# Sinking rate of an isolated catalyst disc at the transport limit

**Student:** A gold disc of radius $a$ lies flush in a GaAs surface, with permanganate solution above it. The sinking rate is a supply per unit area, and I see no reason why that should depend on the radius. Yet you claim

$$v=\frac{4\,n\,D\,c\,V_m}{\pi\,a\,z}.$$

**Lecturer:** The radius enters because the oxidant also arrives from the side. Before we prove that, let us fix the symbols. The oxidant has bulk concentration $c$, in moles per volume, and diffusivity $D$. Each oxidant ion injects $n$ holes into the semiconductor. Each formula unit of GaAs that dissolves uses $z$ holes, and $V_m$ is the volume of one mole of GaAs. The rate $v$ is positive downwards.

**Student:** And the model?

**Lecturer:** The liquid fills the half-space $y>0$. The top face of the disc lies in the plane $y=0$, at $r<a$, where $r$ is the distance from the axis. The concentration $C(r,y)$ obeys four conditions:

- Diffusion is steady, with constant $D$, and neither flow nor migration carries oxidant.
- $C=0$ on the disc. This is the transport limit: each ion that arrives is reduced.
- No oxidant crosses the GaAs plane around the disc, so $\partial C/\partial y=0$ at $y=0$, $r>a$.
- $C\to c$ far away. The disc is isolated, so no neighbour draws on the same supply.

All holes are spent on dissolving GaAs beneath the disc. The disc is rigid, stays level and follows the receding solid.

**Student:** Then I can guess the answer. I replace the disc by a hemisphere of radius $a$. Its field is $C=c(1-a/R)$, with $R$ the distance from the centre, and it collects $2\pi Dca$. Divide by $\pi a^2$ and convert to depth, and I get $v=2nDcV_m/(az)$.

**Lecturer:** You have the right dependence on every quantity, and the wrong number. Your hemisphere holds $C=0$ on a dome that rises to height $a$ above the surface, while the disc holds it on a flat face. We need the amount $N$ of oxidant that the disc collects per unit time. I will find it twice: first from the full concentration field, then without finding the field at all.

## First derivation: solve for the field

**Lecturer:** We choose coordinates in which the disc is a coordinate surface. Let

$$r=a\cosh\mu\,\cos\nu,\qquad y=a\sinh\mu\,\sin\nu,\qquad \mu\ge 0,\quad 0\le\nu\le\tfrac{\pi}{2}.$$

**Student:** Where is the disc?

**Lecturer:** At $\mu=0$. There $y=0$ and $r=a\cos\nu$, which runs from the rim to the centre. The plane around the disc is $\nu=0$, where $y=0$ and $r=a\cosh\mu\ge a$. Far from the disc, $\mu\to\infty$.

**Student:** You have traded a simple Laplace equation for a curved one.

**Lecturer:** The curvature costs little here. Differentiate the position with respect to each coordinate:

$$\frac{\partial(r,y)}{\partial\mu}=a(\sinh\mu\cos\nu,\ \cosh\mu\sin\nu),\qquad
\frac{\partial(r,y)}{\partial\nu}=a(-\cosh\mu\sin\nu,\ \sinh\mu\cos\nu).$$

The two vectors are perpendicular, and they have the same length

$$h=a\sqrt{\sinh^2\mu+\sin^2\nu}.$$

Now take a small cell of sides $h\,d\mu$ and $h\,d\nu$ and turn it about the axis into a ring. Its face at constant $\mu$ has area $2\pi r\,h\,d\nu$, and the gradient across that face is $(1/h)\,\partial C/\partial\mu$. The factor $h$ cancels, so the flow through the face towards smaller $\mu$ is

$$2\pi D\,r\,\frac{\partial C}{\partial\mu}\,d\nu .$$

The faces at constant $\nu$ work in the same way. In the steady state nothing accumulates in the ring, hence

$$\frac{\partial}{\partial\mu}\!\left(r\frac{\partial C}{\partial\mu}\right)+\frac{\partial}{\partial\nu}\!\left(r\frac{\partial C}{\partial\nu}\right)=0 .$$

**Student:** That is still a partial differential equation.

**Lecturer:** Look at the boundary conditions. The disc and the far region are both surfaces of constant $\mu$, so we try a field that depends on $\mu$ alone. The second term vanishes, and with $r=a\cosh\mu\cos\nu$ the first one gives

$$\frac{d}{d\mu}\!\left(\cosh\mu\,\frac{dC}{d\mu}\right)=0,\qquad \frac{dC}{d\mu}=\frac{A}{\cosh\mu},\qquad C=A\arctan(\sinh\mu).$$

The constant of integration is zero because $C=0$ at $\mu=0$. As $\mu\to\infty$ the arctangent tends to $\pi/2$, so $A=2c/\pi$ and

$$C=\frac{2c}{\pi}\arctan(\sinh\mu).$$

**Student:** You have ignored the condition on the bare GaAs.

**Lecturer:** It is met. On $\nu=0$ the direction normal to the surface is the direction of $\nu$, and $\partial C/\partial\nu=0$ everywhere.

**Student:** What about the axis? Curved coordinates can hide a kink there.

**Lecturer:** Write $S=\sinh\mu$ and eliminate $\nu$. The result is

$$a^2S^4+(a^2-r^2-y^2)\,S^2-y^2=0 .$$

For $y>0$ this quadratic in $S^2$ has one positive root, and that root is a smooth function of $r^2$ and $y$. So $C$ is smooth across the axis.

**Student:** Fine, you guessed a form and it fits. Another field might fit as well.

**Lecturer:** Suppose two fields do, both continuous up to the surface. Their difference $w$ is zero on the disc and tends to zero far away, and it has no normal gradient on the bare plane. Reflect $w$ in the plane $y=0$, with equal values at mirror points. Because the normal gradient vanishes on the bare plane, the extended $w$ satisfies Laplace's equation everywhere outside the disc. By the maximum principle its largest and smallest values lie on the disc or at infinity. Both are zero, so $w=0$ and the field is unique.

**Student:** Then give me the collected amount.

**Lecturer:** Add the flow through all the rings on one surface of constant $\mu$:

$$N=\int_0^{\pi/2}2\pi D\,a\cosh\mu\cos\nu\,\frac{A}{\cosh\mu}\,d\nu=2\pi D a A\int_0^{\pi/2}\cos\nu\,d\nu=2\pi DaA=4Dca .$$

The result does not depend on $\mu$, as it must when nothing accumulates between the surfaces.

**Student:** My hemisphere gave $2\pi Dca$, so I was too high by a factor $\pi/2$.

**Lecturer:** Yes. A hemisphere of radius $2a/\pi$ would collect as much as the disc.

**Student:** Now the sinking rate.

**Lecturer:** The oxidant injects $nN$ moles of holes per unit time. They dissolve $nN/z$ moles of GaAs, with volume $nNV_m/z$. A level disc that sinks at rate $v$ makes room at the rate $\pi a^2v$. Equate the two:

$$v=\frac{nNV_m}{\pi a^2z}=\frac{4nDcV_m}{\pi az}.$$

**Student:** I object to the level disc. Is the flux the same at the centre and at the rim?

**Lecturer:** No, and the field tells us how it varies. On the disc $h=a\sin\nu=\sqrt{a^2-r^2}$, and $dC/d\mu=2c/\pi$ at $\mu=0$. The flux density into the disc is therefore

$$j(r)=\frac{D}{h}\frac{dC}{d\mu}=\frac{2Dc}{\pi\sqrt{a^2-r^2}} .$$

At the centre it is $2Dc/(\pi a)$, half of the mean $N/(\pi a^2)=4Dc/(\pi a)$. Towards the rim it grows without bound, yet its integral is finite.

**Student:** So the GaAs beneath the rim should dissolve faster, and the bottom of the pit should be curved.

**Lecturer:** That would follow if each hole entered the GaAs straight below the point where its ion was reduced. The model has a conducting disc that shares the holes, and a rigid one that stays in contact and level. The removed volume is then $\pi a^2$ times the depth. The total $N$ fixes $v$, and the distribution $j(r)$ drops out.

**Student:** How much of the supply comes in near the rim?

**Lecturer:** Integrate $j$ outwards from the centre. The share collected inside radius $r$ is $1-\sqrt{1-r^2/a^2}$. It reaches one half at $r^2=\tfrac34a^2$, so the outer quarter of the area takes half of the oxidant.

The flux density stays below its mean all the way out to the radius that encloses half of the supply, $r$ = 0.866 $a$, and climbs steeply beyond it. The plot shows $j(r)$ divided by the mean $4Dc/(\pi a)$, so the curve is the same for every $a$, $D$ and $c$; it stops just short of the rim, where $j$ grows without bound.

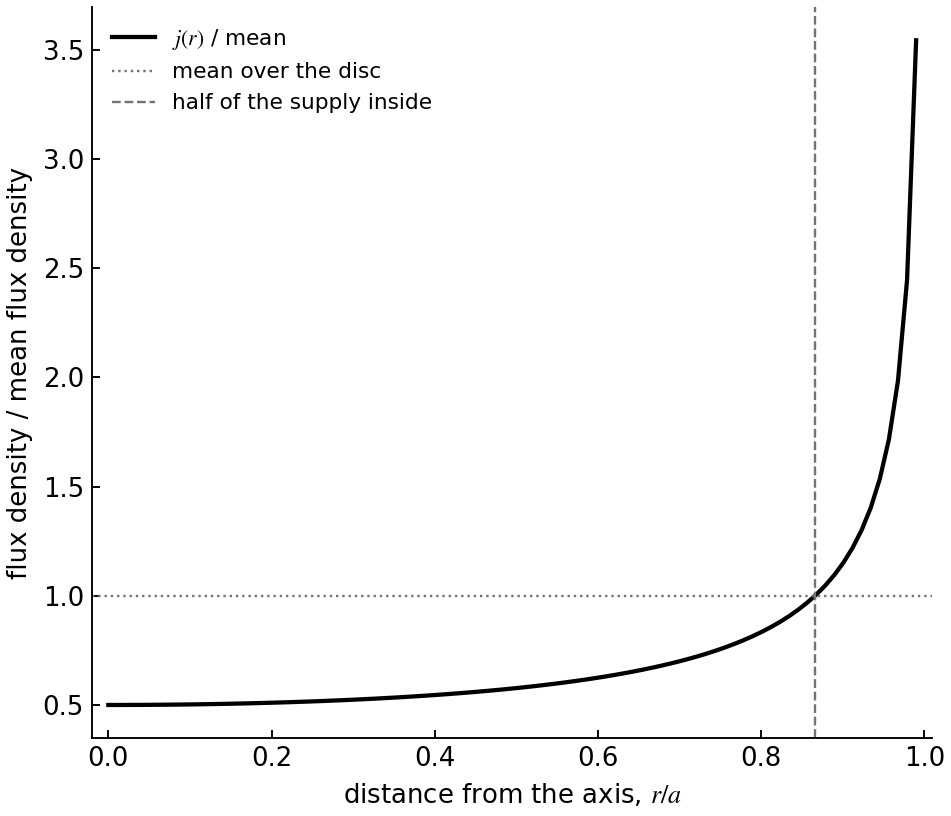

## Second derivation: weigh the disc, skip the field

**Student:** Your first route hangs on a clever choice of coordinates. If you had made a slip there, I would not have noticed.

**Lecturer:** Then forget those coordinates, the field and $j(r)$. Let $q(\mathbf x)\ge 0$ be the unknown flux density into the disc at the point $\mathbf x$. It cannot be negative, since $C$ is zero on the disc and not negative above it. We want its integral $N=\int q\,dA$.

**Student:** How can you integrate a function you do not know?

**Lecturer:** Begin with a single point of the surface that absorbs oxidant at the rate $dN$, in a plane that otherwise lets nothing through. At distance $\rho$ the inflow passes through a hemisphere of area $2\pi\rho^2$. The concentration is therefore lowered by

$$\frac{dN}{2\pi D\rho}.$$

Along the plane this field has no normal gradient away from the point. By Green's identity, the lowering caused by the whole disc is the sum over its points. At a point $\mathbf x'$ on the disc the concentration has been lowered from $c$ to zero, so

$$c=\frac{1}{2\pi D}\int\frac{q(\mathbf x)}{|\mathbf x-\mathbf x'|}\,dA\qquad\text{for every }\mathbf x'\text{ on the disc.}$$

**Student:** That is an integral equation for $q$. Now you have to solve it.

**Lecturer:** We do not. Multiply both sides by a weight $w(\mathbf x')$ and integrate over $\mathbf x'$. All factors are non-negative, so the order of integration may be exchanged:

$$c\int w\,dA'=\frac{1}{2\pi D}\int q(\mathbf x)\,W(\mathbf x)\,dA,\qquad W(\mathbf x)=\int\frac{w(\mathbf x')}{|\mathbf x-\mathbf x'|}\,dA' .$$

If we find a weight for which $W$ has the same value at every point of the disc, then $W$ comes out of the integral. What remains is $\int q\,dA=N$.

**Student:** And you have such a weight in your pocket.

**Lecturer:** Take

$$w(\mathbf x')=\frac{1}{\sqrt{a^2-s^2}},$$

where $s$ is the distance of $\mathbf x'$ from the centre.

**Student:** That is the shape of $j(r)$ from the first route. You are smuggling in the answer.

**Lecturer:** The argument needs one property of $w$, and I will prove it from the geometry of chords. The argument does not assume that $q$ is proportional to $w$. Fix $\mathbf x$ at distance $r<a$ from the centre and use plane polar coordinates $(\rho,\varphi)$ about $\mathbf x$, with $\varphi$ measured from the outward radius. The area element is $dA'=\rho\,d\rho\,d\varphi$, so the factor $1/\rho$ in $W$ cancels. Two opposite directions make one full chord through $\mathbf x$. We may let $\rho$ run over the whole chord, with both signs, and let $\varphi$ run from $0$ to $\pi$.

**Student:** And the weight along a chord?

**Lecturer:** The cosine rule gives $s^2=r^2+2r\rho\cos\varphi+\rho^2$. Complete the square:

$$a^2-s^2=\ell^2-(\rho+r\cos\varphi)^2,\qquad \ell^2=a^2-r^2\sin^2\varphi .$$

Put $u=\rho+r\cos\varphi$, the distance along the chord from its midpoint. The chord ends where $s=a$, which is at $u=\pm\ell$. With $u=\ell\sin\alpha$,

$$\int_{-\ell}^{\ell}\frac{du}{\sqrt{\ell^2-u^2}}=\int_{-\pi/2}^{\pi/2}d\alpha=\pi .$$

**Student:** The length of the chord has dropped out.

**Lecturer:** That is the property we need. Each chord contributes $\pi$, whatever its length and wherever $\mathbf x$ lies on it. Integration over $\varphi$ from $0$ to $\pi$ gives

$$W(\mathbf x)=\pi^2\qquad\text{for every }\mathbf x\text{ inside the rim.}$$

The total weight is an elementary integral:

$$\int w\,dA'=\int_0^a\frac{2\pi s\,ds}{\sqrt{a^2-s^2}}=2\pi a .$$

Insert both into the weighted equation:

$$2\pi a\,c=\frac{\pi^2}{2\pi D}\,N,\qquad N=4Dca .$$

**Student:** And you never found out where on the disc the oxidant lands.

**Lecturer:** Nor what the concentration is anywhere above it. To finish this route, ask how long the disc takes to sink by a small depth $b$. It must remove $\pi a^2b/V_m$ moles of GaAs. That takes $z\pi a^2b/V_m$ moles of holes, and hence $z\pi a^2b/(nV_m)$ moles of oxidant. The oxidant arrives at the rate $4Dca$, so the time is

$$\tau=\frac{z\,\pi a^2\,b}{nV_m\,4Dca}=\frac{\pi a z\,b}{4nDcV_m},\qquad v=\frac b\tau=\frac{4nDcV_m}{\pi a z}.$$

## Gold on GaAs with permanganate

**Student:** Which numbers do I put in for $n$ and $z$?

**Lecturer:** They depend on the products, so we must state a chemistry. Assume that permanganate is reduced to Mn²⁺ in acid, and that arsenic leaves in the oxidation state +3:

$$\mathrm{MnO_4^-+8H^+\to Mn^{2+}+4H_2O+5h^+},$$

$$\mathrm{GaAs+3H_2O+6h^+\to Ga^{3+}+H_3AsO_3+3H^+}.$$

With these assumed reactions $n$ = 5 and $z$ = 6: six permanganate ions dissolve five formula units of GaAs.

**Student:** And if the manganese stops at the oxidation state +4?

**Lecturer:** Then it takes up three electrons instead of five, $n=3$, and $v$ falls to three fifths at the same $D$ and $c$.

**Student:** Give me a rate.

**Lecturer:** Take a disc of radius 500 nm and a permanganate concentration of 0.2 mol/m³. For the model we assume a diffusivity of 10⁻⁹ m²/s and a molar volume of 27 cm³/mol. The disc then collects 4.00 × 10⁻¹⁶ mol/s of oxidant and sinks at

$$v=\frac{4nDcV_m}{\pi az},$$

which is 11.5 nm/s. This is the rate of the model with its assumed parameters.

**Student:** What would a disc of half the radius do?

**Lecturer:** It would sink at 22.9 nm/s. The supply falls in proportion to $a$, while the area to be lowered falls as $a^2$. That answers your first objection. You can write the mean flux density as $Dc/\delta$, as if the oxidant crossed a flat layer of thickness $\delta$. Comparison with $4Dc/(\pi a)$ gives $\delta=\pi a/4$, here 393 nm. The disc sets the thickness of its own diffusion layer.

**Student:** One more complaint. You treat the disc as flush, and you also say the field is steady. A steady field takes time to form, and by then the disc is no longer flush.

**Lecturer:** The rate $v$ is the initial one in the sense of the geometry: the depth is still zero in the boundary conditions. To compare the two processes, take the diffusion time $a^2/D$, which is 0.250 ms here. At the rate $v$ the disc sinks in that time by the fraction

$$\frac{v}{a}\,\frac{a^2}{D}=\frac{va}{D}=\frac{4ncV_m}{\pi z}$$

of its radius.

**Student:** Both $a$ and $D$ have cancelled.

**Lecturer:** So the comparison rests on $cV_m$, the ratio of the oxidant concentration in the liquid to the concentration of formula units in the solid, and on the stoichiometry. For our model the fraction is 5.73 × 10⁻⁶, less than one thousandth. A depth of one tenth of the radius would take 4.36 s if the initial rate persisted.

## What each route assumes

**Student:** If both routes give the same formula, do they rest on the same premises?

**Lecturer:** They share the physical ones:

- steady diffusion with constant $D$, without flow or migration;
- a circular disc, flush with a plane that neither consumes nor releases oxidant;
- zero oxidant concentration on the disc, and bulk concentration $c$ far away in an unbounded half-space;
- fixed $n$ and $z$, with every hole spent on dissolution beneath the disc;
- a dissolution reaction that keeps pace with the holes, with its reagents and products free to pass beneath the disc;
- a rigid disc that stays level and in contact.

**Student:** And where do they differ?

**Lecturer:** In the mathematics. The first route assumes a field that depends on $\mu$ alone. The boundary conditions confirm that form, and the maximum principle makes it unique among fields that are continuous up to the surface. In return it delivers the whole concentration field and the flux density $j(r)$.

The second route assumes no form for the field and no symmetry of the flux. It assumes that the lowering of the concentration vanishes far away and can be written as a sum over absorbing points, with a flux density that is integrable over the disc. It also needs the circular shape, because the chord integral uses it. In return it delivers the total $N$ without first solving for the flux density.

**Student:** So a slip in your curved coordinates could not have spoiled the second result.

**Lecturer:** No. The routes meet at $N=4Dca$, one from a solved field and the other from a weight on chords. From there the balance of holes and volume gives

$$v=\frac{4nDcV_m}{\pi az}.$$